Many expect a classical estimate of a crystal's energy to lack the zero-point energy, which must then be added by hand. For a harmonic mode of frequency $\nu$, that would make the mean energy $kT+\tfrac12h\nu$. The width of the mode's displacement distribution tests this, because the variance is proportional to the mean energy.

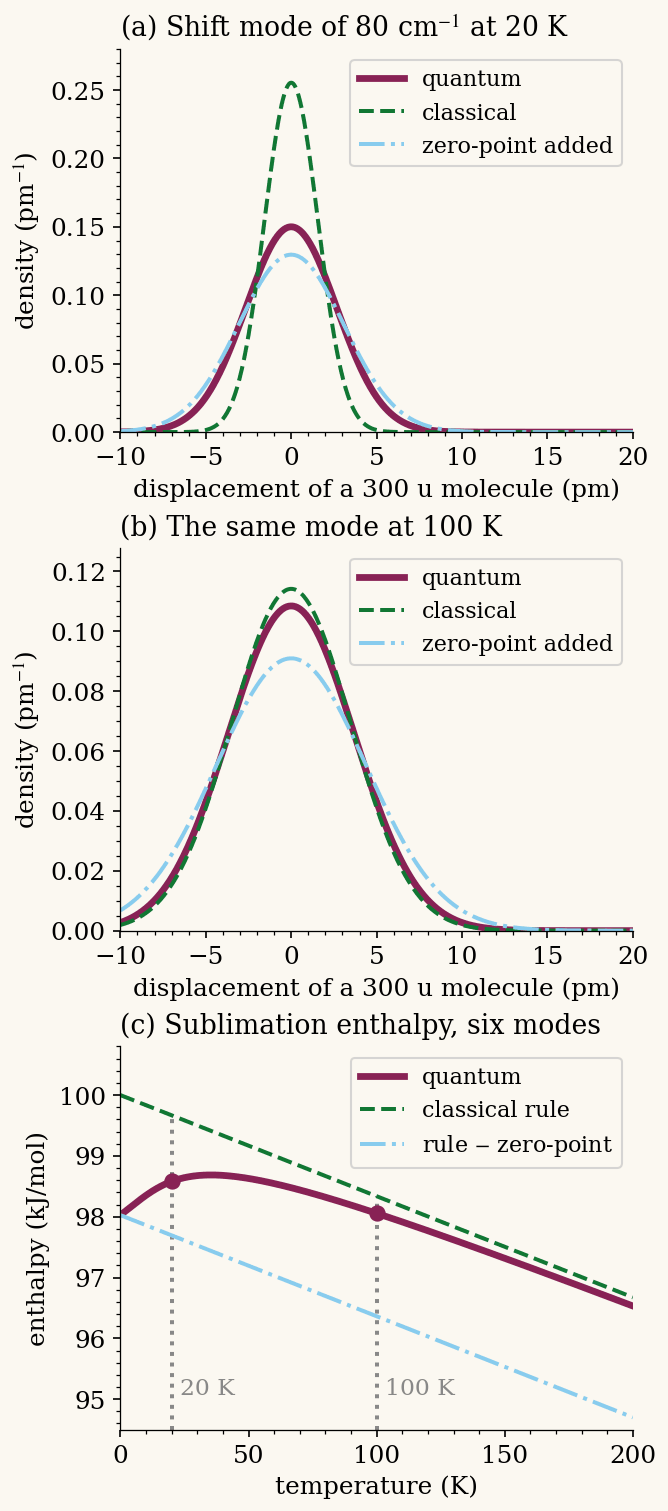

A Gaussian's variance varies as the inverse square of its peak height. In panel (b), read the three peaks and square the ratio of the classical height to each of the others. The quantum variance exceeds the classical one by only about a tenth, whereas adding the zero-point energy increases it by more than half. At 100 K, most of the supposed correction is already in $kT$.

The level ladder shows why. Its lowest rung lies at $\tfrac12h\nu$, and the mean thermal excitation above that rung is

$$\frac{h\nu}{e^{h\nu/kT}-1}= kT-\tfrac12h\nu+\dots\qquad(kT\gg h\nu).$$

Adding the rung's own energy restores $kT$. What remains is a correction of order $(h\nu)^2/kT$, which fades on heating.

Panel (c) carries the argument over to the sublimation enthalpy of a model crystal of rigid nonlinear molecules, with six harmonic lattice modes per molecule, fixed volume and a classical ideal vapour. The classical rule is $-E_{\rm latt}-2RT$, where $E_{\rm latt}$ is the lattice energy. At the 100 K marker, compare two vertical distances: from the green line down to the dark red point, and from the green line down to the light blue one. The first is the correction the rule needs; the second is the full zero-point energy. Subtracting the latter therefore makes the estimate several times worse.

Now follow the dark red curve to the left edge. There it meets the light blue line: with no thermal excitation left, the whole zero-point energy must be subtracted. On warming, the curve leaves that line and closes in on the green one.